# Step coverage of a reactive precursor in a blind via

A blind cylindrical via of diameter $d$ and depth $L$ is coated by chemical vapour deposition. Its aspect ratio is $a=L/d$. Each impact of a precursor molecule on the surface leads to deposition with probability $s$, the sticking probability; otherwise the molecule leaves the surface again. For small $s$ and gas transport by Knudsen diffusion, the growth rate on the bottom, $G_\text{bottom}$, and the growth rate on the wall at the mouth, $G_\text{mouth}$, obey

$$
\boxed{\frac{G_\text{bottom}}{G_\text{mouth}}=\frac{1}{\cosh\varphi+\dfrac{\sqrt{3s}}{4}\,\sinh\varphi}},\qquad \varphi=a\sqrt{3s}.
$$

This page derives the ratio twice. Route 1 balances a gas density, slice by slice. Route 2 follows a single molecule from one impact to the next and uses neither a density nor a diffusion coefficient.

## Conventions

- The depth $z$ runs from $z=0$ at the mouth to $z=L$ at the bottom.
- $\Phi$ is the impact flux, the number of precursor molecules that strike unit area of surface per unit time.
- The loss is first order: the growth rate is $G=\Omega s\Phi$, where $\Omega$ is the film volume per deposited molecule. With $s$ and $\Omega$ equal on all surfaces, a ratio of growth rates is a ratio of impact fluxes.
- "At the mouth" means the value at $z=0$ of the smooth profile inside the via. This value cancels from the ratio.
- The bottom is a flat disc of area $\pi d^2/4$, and it has the same $s$ as the side wall.

## Route 1: balance of the gas density

### Fluxes

Let $n(z)$ be the number density of the precursor, uniform over each cross-section, and $\bar v$ the mean molecular speed. Two laws of kinetic theory enter.

1. A gas with isotropic velocities strikes a surface with the flux $\Phi=n\bar v/4$. The net loss to unit area of surface is therefore $s\,n\bar v/4$.
2. In a long cylindrical tube with diffuse re-emission from the wall, and without collisions in the gas, the axial flux per unit cross-section is
$$
J=-D\frac{dn}{dz},\qquad D=\frac{d\,\bar v}{3}.
$$

### Balance of one slice

Take the slice between $z$ and $z+dz$. Its cross-section is $\pi d^2/4$ and its wall area is $\pi d\,dz$. In the steady state the axial inflow minus the axial outflow equals the loss to the wall:

$$
-\frac{\pi d^2}{4}\,\frac{dJ}{dz}\,dz=\pi d\,dz\;\frac{s\,n\bar v}{4}.
$$

Insert $J=-D\,dn/dz$ and divide by $(\pi d^2/4)\,dz$:

$$
D\frac{d^2n}{dz^2}=\frac{4}{d}\,\frac{s\bar v}{4}\,n=\frac{s\bar v}{d}\,n .
$$

With $D=d\bar v/3$ the speed cancels:

$$
\frac{d^2n}{dz^2}=\kappa^2 n,\qquad \kappa=\frac{\sqrt{3s}}{d}.
$$

The length $1/\kappa$ sets the scale on which the density changes, and $\varphi=\kappa L$ is the depth of the via in units of that length.

### Condition at the bottom

The flux that arrives at $z=L$ is consumed by the bottom disc:

$$
-D\left.\frac{dn}{dz}\right|_{L}=\frac{s\bar v}{4}\,n(L)
\quad\Longrightarrow\quad
\left.\frac{dn}{dz}\right|_{L}=-\frac{3s}{4d}\,n(L).
$$

### Solution

Write the general solution around the bottom:

$$
n(z)=A\cosh[\kappa(L-z)]+B\sinh[\kappa(L-z)].
$$

At $z=L$ this gives $n(L)=A$ and $dn/dz=-\kappa B$. The bottom condition becomes $\kappa B=3sA/(4d)$, so that

$$
\frac{B}{A}=\frac{3s}{4d}\,\frac{d}{\sqrt{3s}}=\frac{\sqrt{3s}}{4}.
$$

At the mouth, $n(0)=A\cosh\varphi+B\sinh\varphi$. Since $G$ is proportional to $n$,

$$
\frac{G_\text{bottom}}{G_\text{mouth}}=\frac{n(L)}{n(0)}=\frac{1}{\cosh\varphi+\frac{\sqrt{3s}}{4}\sinh\varphi},
$$

which is the boxed result. The same solution gives the growth rate on the wall at any depth:

$$
\frac{G(z)}{G_\text{mouth}}=\frac{\cosh[\kappa(L-z)]+\frac{\sqrt{3s}}{4}\sinh[\kappa(L-z)]}{\cosh\varphi+\frac{\sqrt{3s}}{4}\sinh\varphi}.
$$

The numerator falls as $z$ rises, so the film is thinnest at the bottom.

## Route 2: the walk of one molecule

The plan has four steps: find how far a molecule moves along the axis between two impacts, replace its path by a simpler walk with the same spread, show that the growth ratio is a survival probability, and compute that probability.

### Step 1: mean-square hop between impacts

A molecule leaves the side wall with the cosine law: the probability of a direction is proportional to the cosine of its angle to the surface normal. Let $\theta$ be the angle between the direction and the via axis, and $\psi$ the angle between the normal and the projection of the direction on the cross-section. The cosine to the normal is $\sin\theta\cos\psi$ and the solid angle is $\sin\theta\,d\theta\,d\psi$, so the normalised probability is

$$
dP=\frac{1}{\pi}\sin^2\theta\,\cos\psi\;d\theta\,d\psi,\qquad 0<\theta<\pi,\quad -\frac{\pi}{2}<\psi<\frac{\pi}{2}.
$$

Seen along the axis, the flight is a chord of a circle of diameter $d$, with length $d\cos\psi$. The axial displacement is therefore $\Delta z=d\cos\psi\cot\theta$. Its mean is zero by symmetry, and its mean square is

$$
\langle\Delta z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^{\pi}\cos^2\theta\,d\theta
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.
$$

### Step 2: a walk between planes

Let a clock $\tau$ count impacts. For small $s$ the probability of surviving $k$ impacts, $(1-s)^k$, is replaced by $e^{-s\tau}$ with $\tau=k$. Sticking is then an event with rate $s$ per unit of $\tau$.

Divide the depth into $n$ intervals of length $h=L/n$ (here $n$ is an integer, not the density of Route 1). Number the planes from $i=0$ at the bottom to $i=n$ at the mouth. The molecule jumps from an interior plane to each neighbour with rate $\lambda$ per unit of $\tau$. The mean-square displacement per impact is then $2\lambda h^2$, and it has to equal the value of Step 1:

$$
2\lambda h^2=\frac{2d^2}{3}\quad\Longrightarrow\quad\lambda=\frac{d^2}{3h^2}.
$$

The spacing $h$ is a mesh for this replacement walk, not the length of a flight, and it goes to zero at the end.

Each interior plane stands for a strip of wall with area $S_i=\pi d h$. The bottom plane stands for half a strip and the bottom disc:

$$
S_0=\frac{\pi d h}{2}+\frac{\pi d^2}{4}=\pi d\left(\frac h2+\frac d4\right).
$$

The disc thus counts as an extra wall length $d/4$. The upward rate $\lambda_0$ from the bottom plane follows from detailed balance. Without sticking, the impact flux is the same on all surfaces, and the traffic between two neighbouring planes is equal in both directions. The traffic leaving a plane is its area times $\Phi$ times its jump rate, hence

$$
S_0\lambda_0=\pi d h\,\lambda .
$$

### Step 3: the growth ratio is a survival probability

With sticking, the steady balance of an interior plane reads

$$
S_i\,s\,\Phi_i=\pi d h\,\lambda\left[(\Phi_{i+1}-\Phi_i)+(\Phi_{i-1}-\Phi_i)\right].
$$

Divide by $S_i$, and treat the bottom plane, which has one neighbour, in the same way:

$$
s\Phi_i=\lambda(\Phi_{i+1}-2\Phi_i+\Phi_{i-1}),\qquad s\Phi_0=\lambda_0(\Phi_1-\Phi_0).
$$

Now let $u_i$ be the probability that a molecule starting on plane $i$ reaches the mouth before it sticks. During a short interval $d\tau$ it jumps up, jumps down, sticks or stays, so that

$$
u_i=\lambda\,d\tau\,(u_{i+1}+u_{i-1})+\left[1-(2\lambda+s)\,d\tau\right]u_i .
$$

This simplifies to $su_i=\lambda(u_{i+1}-2u_i+u_{i-1})$. On the bottom plane the same argument gives $su_0=\lambda_0(u_1-u_0)$. These are the equations for $\Phi_i$, with $u_n=1$.

The solution is unique. The difference of two solutions vanishes at the mouth. If it had a positive maximum on a lower plane, the left side of its equation would be positive there and the right side would not. A negative minimum is excluded in the same way. Therefore $\Phi_i/\Phi_n=u_i$, and

$$
\frac{G_\text{bottom}}{G_\text{mouth}}=\frac{\Phi_0}{\Phi_n}=u_0 .
$$

The growth ratio is the probability that a molecule released at the bottom gets out to the mouth plane without sticking.

### Step 4: climbing plane by plane

To reach the mouth, the molecule has to pass every plane on the way. Let $p_i$ be the probability that a molecule on plane $i$ reaches plane $i+1$ before it sticks. Then $u_0=p_0p_1\cdots p_{n-1}$.

From an interior plane, the next event is a jump up, a jump down or sticking, with weights $\lambda$, $\lambda$ and $s$. After a jump down, the molecule has to climb back to $i$ and then on to $i+1$:

$$
p_i=\frac{\lambda}{2\lambda+s}\left(1+p_{i-1}p_i\right)
\quad\Longrightarrow\quad
\frac1{p_i}=2+\frac{s}{\lambda}-p_{i-1}.
$$

At the bottom, $p_0=\lambda_0/(\lambda_0+s)$.

Define $Q_0=1$ and $Q_{i+1}=Q_i/p_i$. Then $u_0=1/Q_n$. Because $p_{i-1}Q_i=Q_{i-1}$, the recursion becomes linear:

$$
Q_{i+1}=\left(2+\frac s\lambda\right)Q_i-Q_{i-1}.
$$

It is solved by $Q_i=\cosh(i\eta)+b\sinh(i\eta)$ with

$$
\cosh\eta=1+\frac{s}{2\lambda}=1+\frac{3sh^2}{2d^2}.
$$

The constant $b$ follows from $Q_1=1/p_0=1+s/\lambda_0$. With $\lambda_0=h\lambda/(h/2+d/4)$,

$$
\frac{s}{\lambda_0}=\frac{s}{\lambda}\left(\frac12+\frac{d}{4h}\right)=\frac{3sh^2}{2d^2}+\frac{3sh}{4d}.
$$

The first term is $\cosh\eta-1$, so $b\sinh\eta=3sh/(4d)$.

Now let $h\to0$ at fixed $L=nh$. From $\cosh\eta-1=2\sinh^2(\eta/2)$ it follows that $\sinh(\eta/2)=h\sqrt{3s}/(2d)$. Hence $\eta/h\to\sqrt{3s}/d$, and

$$
n\eta\to\frac{L\sqrt{3s}}{d}=\varphi,\qquad
b\to\frac{3s}{4d}\,\frac{d}{\sqrt{3s}}=\frac{\sqrt{3s}}{4}.
$$

Therefore $u_0=1/Q_n$ tends to the boxed result.

### What the walk adds: the mean number of impacts

The survival probability is also the average $u_0=\langle e^{-s\tau}\rangle$, where $\tau$ is the number of impacts between the release at the bottom and the arrival at the mouth, taken for the walk without sticking. To first order in $s$ this is $1-s\langle\tau\rangle$. The boxed result expands to

$$
\frac{G_\text{bottom}}{G_\text{mouth}}=1-s\left(\frac{3a^2}{2}+\frac{3a}{4}\right)+O(s^2),
$$

and comparison gives

$$
\langle\tau\rangle=\frac{3a^2}{2}+\frac{3a}{4}.
$$

The second term comes from the bottom disc. Since $e^{-x}\ge1-x$ for every $x$, the average obeys $u_0\ge1-s\langle\tau\rangle$. A growth ratio of at least $r$ is therefore ensured in this model by $s\le(1-r)/\langle\tau\rangle$.

## What each route assumes

**Both routes** assume the following.

- The state is steady, and the film is thin enough for $d$ and $L$ to stay fixed.
- Molecules collide with the surface and not with each other inside the via.
- The surface re-emits diffusely, and $s$ is the same on the wall and on the bottom, at every depth and at every impact flux.
- Each molecule that does not stick leaves the surface as the same species.
- The sticking probability is small. The root-mean-square hop $d\sqrt{2/3}$ times $\kappa$ equals $\sqrt{2s}$, so small $s$ means that the profile changes little over one hop.
- The via is long compared with a hop, and the smooth profile is continued to both ends.

**Route 1 alone** assumes a local gas density with nearly isotropic velocities, so that $n\bar v/4$ gives the impact flux. It also assumes a mean speed that is uniform along the via, and it takes the Knudsen coefficient $D=d\bar v/3$ as given.

**Route 2 alone** assumes that the distribution of hops may be replaced by its mean square, and that $(1-s)^k$ may be replaced by $e^{-sk}$. It takes the cosine law and detailed balance as given. Molecular speed does not enter.

The two inputs for transport agree. A molecule in a slice strikes the wall with the frequency $(\pi d\,\bar v/4)/(\pi d^2/4)=\bar v/d$. A walk with mean-square hop $2d^2/3$ at this frequency has the diffusion coefficient

$$
D=\frac12\cdot\frac{2d^2}{3}\cdot\frac{\bar v}{d}=\frac{d\,\bar v}{3},
$$

which is the coefficient used in Route 1.

## Application: TiN barrier in a through-silicon via

The via has a diameter of 2 µm and a depth of 40 µm, so $a$ = 20. The process parameters below are assumed, and the results belong to this model process.

**Check of free flight.** Assume a temperature of 600 K, a total pressure of 100 Pa and hard-sphere molecules of one kind with a diameter $\sigma$ of 0.6 nm. The mean free path is

$$
\ell=\frac{k_BT}{\sqrt2\,\pi\sigma^2p},
$$

which gives 51.8 µm. This is more than ten times the via diameter, as the premise of free flight requires.

**Growth ratio.** The table uses three assumed sticking probabilities. The last column leaves out deposition on the bottom disc as a sink, which reduces the formula to $1/\cosh\varphi$.

| $s$ | $\varphi$ | $G_\text{bottom}/G_\text{mouth}$ | $1/\cosh\varphi$ |
|---|---|---|---|
| 10⁻⁴ | 0.346 | 0.942 | 0.943 |
| 10⁻³ | 1.10 | 0.595 | 0.602 |
| 10⁻² | 3.46 | 0.0600 | 0.0625 |

The bottom term raises the denominator by the fraction $(\sqrt{3s}/4)\tanh\varphi$, which is smaller than $\sqrt{3s}/4$ because $\tanh\varphi<1$.

**Film thickness.** With constant growth rates, the thickness ratio equals the growth ratio. For an assumed barrier thickness of 20 nm at the mouth and the smallest $s$ in the table, the bottom receives 18.8 nm. The film narrows the mouth by the fraction 0.020 of its diameter, in keeping with the premise of fixed $d$.

**Sticking probability for a required ratio.** Let the required growth ratio be 0.95. Solving the boxed formula for $s$ gives an upper limit of 8.48 × 10⁻⁵. The mean number of impacts on the way from the bottom to the mouth is $\langle\tau\rangle$ = 615, and the simple bound $(1-r)/\langle\tau\rangle$ gives 8.13 × 10⁻⁵. The bound lies below the upper limit, so a process that meets the bound also meets the requirement.

The plot below shows the boxed growth ratio against $s$ for a fixed via diameter of 2 µm and aspect ratios $a$ of 10, 20 and 40. The larger the aspect ratio, the smaller the sticking probability at which the curve falls below the required ratio of 0.95.

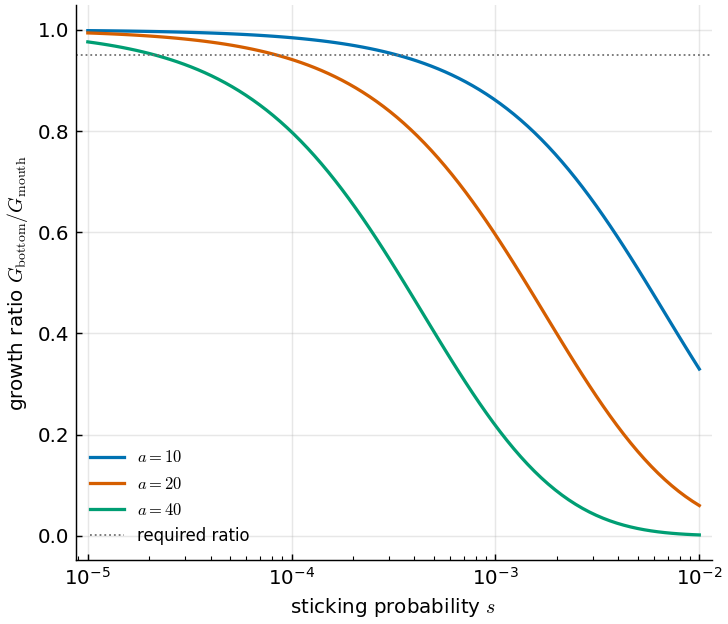

